**Student:** At packing fraction $\eta=\pi\rho\sigma^3/6=0.25$, how does the Verlet–Weis correction respond if I halve $\rho$, raise $\rho$ by a factor 1.1, enlarge $\sigma$ by a factor 1.02 at fixed $\rho$, or double the temperature at fixed $\rho$ and $\sigma$?

**Lecturer:** First the result. For hard spheres $g=0$ at $r<\sigma$, and for $r>\sigma$

$$g(r)=g_{PY}(r/\sigma_w;\eta_w)+\frac{A}{r}e^{-m(r-\sigma)}\cos[m(r-\sigma)],$$

with $\eta_w=\eta-\eta^2/16$ and $\sigma_w^3=\sigma^3\eta_w/\eta$. Imposing the Carnahan–Starling contact value gives

$$\frac{A}{\sigma}=\frac{1-\eta/2}{(1-\eta)^3}-g_{PY}(\sigma/\sigma_w;\eta_w).$$

**Student:** And $m$?

**Lecturer:** Keep $\int(g-1)r^2dr$ equal to its Percus–Yevick value for diameter $\sigma_w$ at the same $\rho$. Cutting $g$ to zero between $\sigma_w$ and $\sigma$ removes $g_{PY}(1;\eta_w)(\sigma^3-\sigma_w^3)/3$, if $g_{PY}$ is held at contact across the shell. The added term integrates to $A\sigma/(2m)$. Equating them,

$$m\sigma=\frac{24\,(A/\sigma)}{\eta\,g_{PY}(1;\eta_w)},\qquad g_{PY}(1;\eta_w)=\frac{1+\eta_w/2}{(1-\eta_w)^2}.$$

**Student:** Why $\eta$ in front, when everything else there uses $\eta_w$?

**Lecturer:** Because $\sigma^3-\sigma_w^3=\sigma^3\eta/16$. Here $m\sigma=5.59$; integrating $g_{PY}$ across the shell instead gives 5.61.

**Student:** Can I predict the responses without computing $g_{PY}$ in full?

**Lecturer:** Expand in $\eta$. The Carnahan–Starling value is $1+\frac52\eta+\frac92\eta^2$. The Percus–Yevick value at $\sigma_w$ is $1+\frac52\eta+(4-\frac5{32})\eta^2$, and moving out to $\sigma$ lowers it by $\frac3{32}\eta^2$. So

$$A/\sigma\to\tfrac34\eta^2,\qquad m\sigma\to18\eta.$$

Use these powers as estimates. Halving $\rho$ quarters $A$ but doubles the range $1/m$.

**Student:** A smaller correction that reaches further?

**Lecturer:** Yes. $A$ falls as $\eta^2$, the removed shell integral as $\eta$, so the tail must lengthen to compensate.

**Student:** Then larger spheres should stretch the tail, since $\sigma$ sets the length scale.

**Lecturer:** At fixed $\rho$, $\eta\propto\sigma^3$. Hence $A\propto\sigma\eta^2\propto\sigma^7$ and $1/m\propto\sigma/\eta\propto\sigma^{-2}$: the tail shrinks.

**Student:** Surely heating weakens the correction?

**Lecturer:** The hard-sphere Boltzmann factor is 0 or 1 at every positive temperature. With $\rho$ and $\sigma$ fixed, nothing changes.

**Student:** Now calculate.

**Lecturer:** For $1<x<2$, Wertheim's solution at packing fraction $w$ is

$$x\,g_{PY}(x;w)=\sum_{i=1}^{3}\frac{t_iL(t_i)}{S'(t_i)}e^{t_i(x-1)},$$

where $L(t)=(1+w/2)t+1+2w$ and the $t_i$ are the roots of

$$S(t)=(1-w)^2t^3+6w(1-w)t^2+18w^2t-12w(1+2w).$$

Setting $w=\eta_w$ and $x=\sigma/\sigma_w$ gives $A/\sigma=0.115$ initially, or 5.55 % of the contact value. The responses, as factors new/old, are:

| Change | $A$, estimated | $A$, calculated | $1/m$, estimated | $1/m$, calculated |
|---|---|---|---|---|
| $\rho$ halved | 0.250 | 0.155 | 2 | 2.26 |
| $\rho$ times 1.1 | 1.21 | 1.34 | 0.909 | 0.884 |
| $\sigma$ times 1.02 | 1.15 | 1.22 | 0.961 | 0.945 |
| $T$ doubled | 1 | 1 | 1 | 1 |

**Student:** So the signs hold, but the estimates are too timid?

**Lecturer:** In the first three rows, yes: each calculated factor lies further from 1 than its estimate. The powers came from the leading order in $\eta$, and at $\eta=0.25$ the higher orders strengthen both responses.

Compared with the estimates $k^2$ for $A$ and $1/k$ for $1/m$, the calculated factors lie further from 1 whether the density is lowered or raised. The plot shows all four factors when $\rho$ is multiplied by $k$ at fixed $\sigma$, starting from $\eta=0.25$; they meet at $k=1$, where nothing has changed.

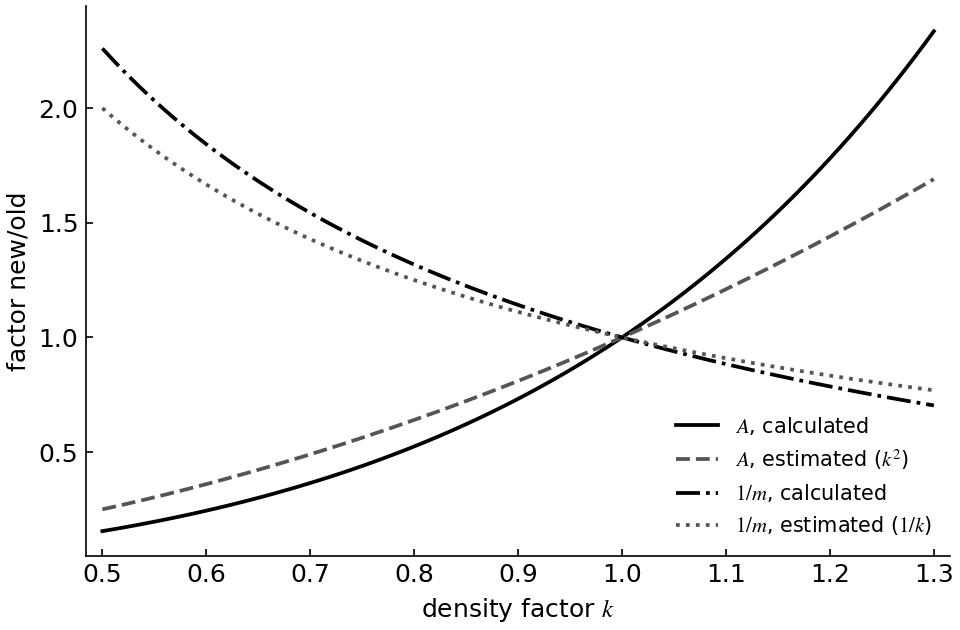

